## How a silane trimer's dispersion energy responds to shape, distance and polarizability

Three SiH$_4$ molecules are represented by a model: each molecule is one isotropic dipole oscillator at the position of its Si atom. Two neighbour distances, the legs, have length $R$ and enclose the angle $\theta$. The trimer is linear at $\theta=180^\circ$ and an equilateral triangle at $\theta=60^\circ$.

**Question.** How do the dispersion energy $E$ and its part beyond the pair sum respond when

1. the linear trimer is bent into the triangle at fixed $R$;
2. all distances are multiplied by 0.9;
3. the static polarizability is multiplied by 1.2 at fixed pair coefficient $C_6$;
4. the oscillator frequency is multiplied by 1.2 at fixed static polarizability?

Each change starts from the same reference values: $R=$ 4.5 Å, an assumed static polarizability $a=$ 4.5 Å$^3$ and an assumed oscillator quantum $\hbar\omega=$ 12 eV. All energies below are those of the model.

### The result to be used

Gaussian units are used, so a polarizability is a volume. Energies are counted from the separated oscillators. The dipole interaction is undamped, and its energy is $\tfrac12\sum_{p\ne q}\mathbf d_p\cdot T_{pq}\mathbf d_q$, with

$$T_{pq}=\frac{1-3\,\mathbf n_{pq}\mathbf n_{pq}^{\mathsf T}}{R_{pq}^3},\qquad T_{pp}=0 .$$

Here $\mathbf n_{pq}$ is the unit vector from $p$ to $q$. For three molecules $T$ is a $9\times9$ matrix.

**Many-body dispersion (MBD).** In scaled coordinates $\mathbf d_p=\sqrt a\,\omega\,\boldsymbol\chi_p$ the potential energy is $\tfrac12\omega^2\chi^{\mathsf T}(1+aT)\chi$. Let $t_i$ be the eigenvalues of the dimensionless matrix $R^3T$, and let $g=a/R^3$. The coupled frequencies are $\omega\sqrt{1+gt_i}$, provided that all $1+gt_i$ are positive. The change in zero-point energy is

$$E=\frac{\hbar\omega}{2}\sum_{i=1}^{9}\left(\sqrt{1+gt_i}-1\right).$$

**Adiabatic connection (ACFD) with the random-phase approximation (RPA).** Multiply $T$ by a coupling strength $\lambda$. One free oscillator has $\alpha(iu)=a\omega^2/(\omega^2+u^2)$. An external field $\mathbf F$ induces $\mathbf d=\alpha(\mathbf F-\lambda T\mathbf d)$, so the coupled response is $\alpha_\lambda=(1+\lambda\alpha T)^{-1}\alpha$. This is the RPA equation for dipoles. It holds without approximation here because the oscillators' equations of motion are linear.

The Hellmann–Feynman theorem gives $dE/d\lambda=\tfrac12\mathrm{Tr}\,[T\langle\mathbf d\mathbf d^{\mathsf T}\rangle_\lambda]$. The zero-temperature fluctuation–dissipation theorem gives $\langle\mathbf d\mathbf d^{\mathsf T}\rangle_\lambda=(\hbar/\pi)\int_0^\infty\alpha_\lambda(iu)\,du$. Integration over $\lambda$ from 0 to 1 yields

$$E=\frac{\hbar}{2\pi}\int_0^\infty du\;\mathrm{Tr}\ln[1+\alpha(iu)T].$$

**Equivalence.** In the eigenbasis of $T$ each logarithm is

$$\ln\frac{u^2+\omega^2(1+gt_i)}{u^2+\omega^2}.$$

Since $\int_0^\infty\ln[(u^2+A^2)/(u^2+B^2)]\,du=\pi(A-B)$ for positive $A$ and $B$, the integral reproduces the zero-point sum term by term. The two energies are equal.

**Orders.** For $g|t_i|<1$ the logarithm can be expanded. The first order vanishes because $\mathrm{Tr}\,T=0$. In the second order each pair occurs twice, with $\mathrm{Tr}\,T_{pq}^2=6/R_{pq}^6$. Hence

$$E_2=-\sum_{p<q}\frac{C_6}{R_{pq}^6},\qquad C_6=\frac{3\hbar}{\pi}\int_0^\infty\alpha(iu)^2du=\frac34a^2\hbar\omega .$$

A closed path of three steps must visit all three molecules, because $T_{pp}=0$. There are six such ordered paths. With the interior angles $\gamma_1,\gamma_2,\gamma_3$ of the triangle, each contributes

$$\frac{-6+9\sum_j\cos^2\gamma_j+27\cos\gamma_1\cos\gamma_2\cos\gamma_3}{R_{12}^3R_{23}^3R_{31}^3}.$$

The identity $\sum_j\cos^2\gamma_j=1-2\cos\gamma_1\cos\gamma_2\cos\gamma_3$ turns the third order into the Axilrod–Teller–Muto (ATM) term:

$$E_3=C_9\,\frac{1+3\cos\gamma_1\cos\gamma_2\cos\gamma_3}{R_{12}^3R_{23}^3R_{31}^3},$$

$$C_9=\frac{3\hbar}{\pi}\int_0^\infty\alpha(iu)^3du=\frac9{16}a^3\hbar\omega=\frac34aC_6 .$$

The fourth order is $E_4=-\tfrac{5}{256}\hbar\omega g^4\sum_it_i^4$, which is negative. Write $D=E-E_2$ for everything beyond the pair sum.

### The two reference shapes

For the linear trimer, let $\mu$ run over $-\tfrac18$ and $(1\pm\sqrt{513})/16$. The values $t_i$ are $-2\mu$ once (dipoles along the axis) and $\mu$ twice (dipoles across it).

For the triangle, dipoles perpendicular to the plane give $2,-1,-1$. Dipoles in the plane give $\tfrac72$, $-\tfrac52$ and twice each of $(-1\pm3\sqrt5)/4$.

Here $g=$ 0.0494. In all four changes every $1+gt_i$ is positive and every $g|t_i|$ is below 1, so both the energy formula and its expansion apply. At the reference values the energies in meV are:

| Shape | $E_2$ | $E_3$ | $E_4$ | $E$ from all orders |
|---|---:|---:|---:|---:|
| Linear | −44.2 | −0.203 | −0.204 | −44.7 |
| Triangle | −65.8 | 1.12 | −0.339 | −65.0 |

### Change 1: bending at fixed leg length

**Reasoning.** Bending shortens the third distance from $2R$ to $R$, so the pair sum becomes more negative. The third order acts against this gain. In the linear trimer the three cosines are $1,1,-1$, which makes $E_3$ negative. In the triangle all three are $\tfrac12$, which makes it positive. The trimer should therefore gain dispersion energy, but less than the pair sum predicts.

The sizes follow from the two shapes:

$$E_2:\;-\frac{129}{64}\frac{C_6}{R^6}\to-3\frac{C_6}{R^6},\qquad
E_3:\;-\frac14\frac{C_9}{R^9}\to+\frac{11}{8}\frac{C_9}{R^9}.$$

With $C_9=\tfrac34aC_6$, the third order cancels the fraction

$$\frac{(13/8)(3/4)\,g}{63/64}=\frac{26}{21}\,g$$

of the pair gain. This is 6.11 %.

**Calculation.** The pair sum changes by −21.6 meV and the full energy by −20.4 meV. The cancelled fraction is 5.59 %. It is smaller than the third-order estimate. The fourth order changes by −0.135 meV and so restores part of the gain.

The angle at which $E_3$ changes sign also follows. For equal legs the condition is $1+3\cos\theta\sin^2(\theta/2)=0$, or $3\cos^2\theta-3\cos\theta-2=0$. The root with $|\cos\theta|\le1$ is

$$\cos\theta_0=\frac{3-\sqrt{33}}6,$$

so $\theta_0=$ 117.2°. Between this angle and $180^\circ$ the third order strengthens the attraction; between $60^\circ$ and this angle it weakens it.

How far can the triangle open before the terms beyond the pair sum turn attractive? The plot shows $E_3$ and $E_3+E_4$ against $\theta$ for legs of 4.5 Å, with $a=$ 4.5 Å$^3$ and $\hbar\omega=$ 12 eV held fixed. The third order alone changes sign at $\theta_0$, but with the attractive fourth order included the change comes at a smaller angle.

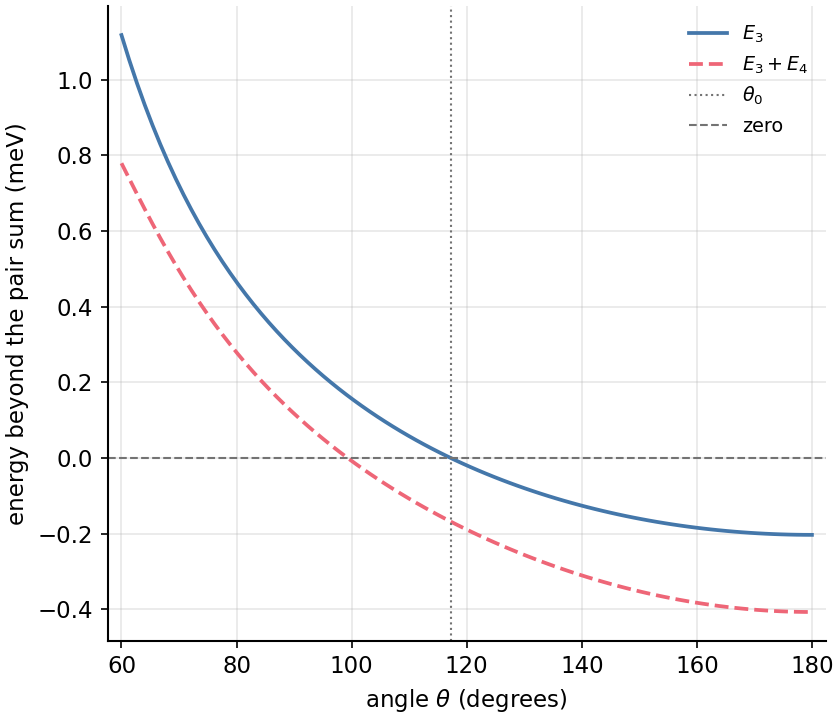

### Change 2: shorter distances at fixed shape

**Reasoning.** Let every distance be multiplied by $s$. Then $g$ is multiplied by $s^{-3}$, and the orders $E_2,E_3,E_4$ by $s^{-6},s^{-9},s^{-12}$. For $s<1$ all of them grow in magnitude, and the orders beyond the pair sum grow faster. In the linear trimer $E_3$ and $E_4$ are both attractive, so $|E|$ should grow by more than $s^{-6}$. In the triangle the repulsive $E_3$ exceeds $|E_4|$ at the reference distance, which suggests growth by less than $s^{-6}$.

**Calculation.** For $s=$ 0.9 the pair sum is multiplied by 1.882. The full energy is multiplied by 1.893 in the linear trimer and by 1.878 in the triangle. Both deviations from the pair factor have the predicted sign.

The third order alone would multiply $D$ by $s^{-9}=$ 2.58. The calculated factor is 3.10 for the linear trimer and 2.21 for the triangle. The fourth order, with its steeper factor, adds to the third in the first case and opposes it in the second.

### Change 3: larger polarizability at fixed $C_6$

**Reasoning.** Multiplying $a$ by $k$ at fixed $C_6=\tfrac34a^2\hbar\omega$ requires $\omega\to\omega/k^2$. The pair sum cannot respond. The third order can, because $C_9=\tfrac34aC_6$ is multiplied by $k$. The fourth order is proportional to $a^4\omega$ and is multiplied by $k^2$. For $k=$ 1.2 the linear trimer should become more strongly bound and the triangle more weakly bound.

Through fourth order, the factor for $D$ is

$$\frac{kE_3+k^2E_4}{E_3+E_4}.$$

It exceeds $k$ when $E_3$ and $E_4$ have the same sign. It is below $k$ when they have opposite signs and $|E_3|>|E_4|$.

**Calculation.** For $k=$ 1.2 this estimate gives 1.32 for the linear trimer and 1.10 for the triangle. The full formula gives 1.33 and 1.11. The energy changes by −0.135 meV in the linear trimer and by 0.0852 meV in the triangle. These two models with the same $C_6$ thus give the same pair sum $E_2$ but different $D$.

### Change 4: higher frequency at fixed polarizability

**Reasoning.** The numbers $gt_i$ depend on $a$ and the geometry, but not on $\omega$. The frequency enters $E$ as the prefactor $\hbar\omega$. Every order must grow by the same factor, and the ratio $D/E_2$ must stay fixed in both shapes.

**Calculation.** Substituting $u=\omega v$ in the frequency integral gives

$$E=\frac{\hbar\omega}{2\pi}\int_0^\infty dv\;\mathrm{Tr}\ln\left[1+\frac{aT}{1+v^2}\right].$$

The integral no longer contains $\omega$. Multiplying the frequency by 1.2 therefore multiplies $E_2$, $D$ and $E$ by 1.2. The linear trimer reaches −53.6 meV and the triangle −78.1 meV.

### Summary of the factors

| Change | $E_2$ | $E$, linear | $E$, triangle | $D$, linear | $D$, triangle |
|---|---:|---:|---:|---:|---:|
| Distances times 0.9 | 1.882 | 1.893 | 1.878 | 3.10 | 2.21 |
| $a$ times 1.2, $C_6$ fixed | 1 | 1.003 | 0.9987 | 1.33 | 1.11 |
| $\omega$ times 1.2, $a$ fixed | 1.2 | 1.2 | 1.2 | 1.2 | 1.2 |

The responses have two sources: $\hbar\omega$ sets the energy scale, while $g=a/R^3$ and the shape set the weight of the orders beyond the pair sum.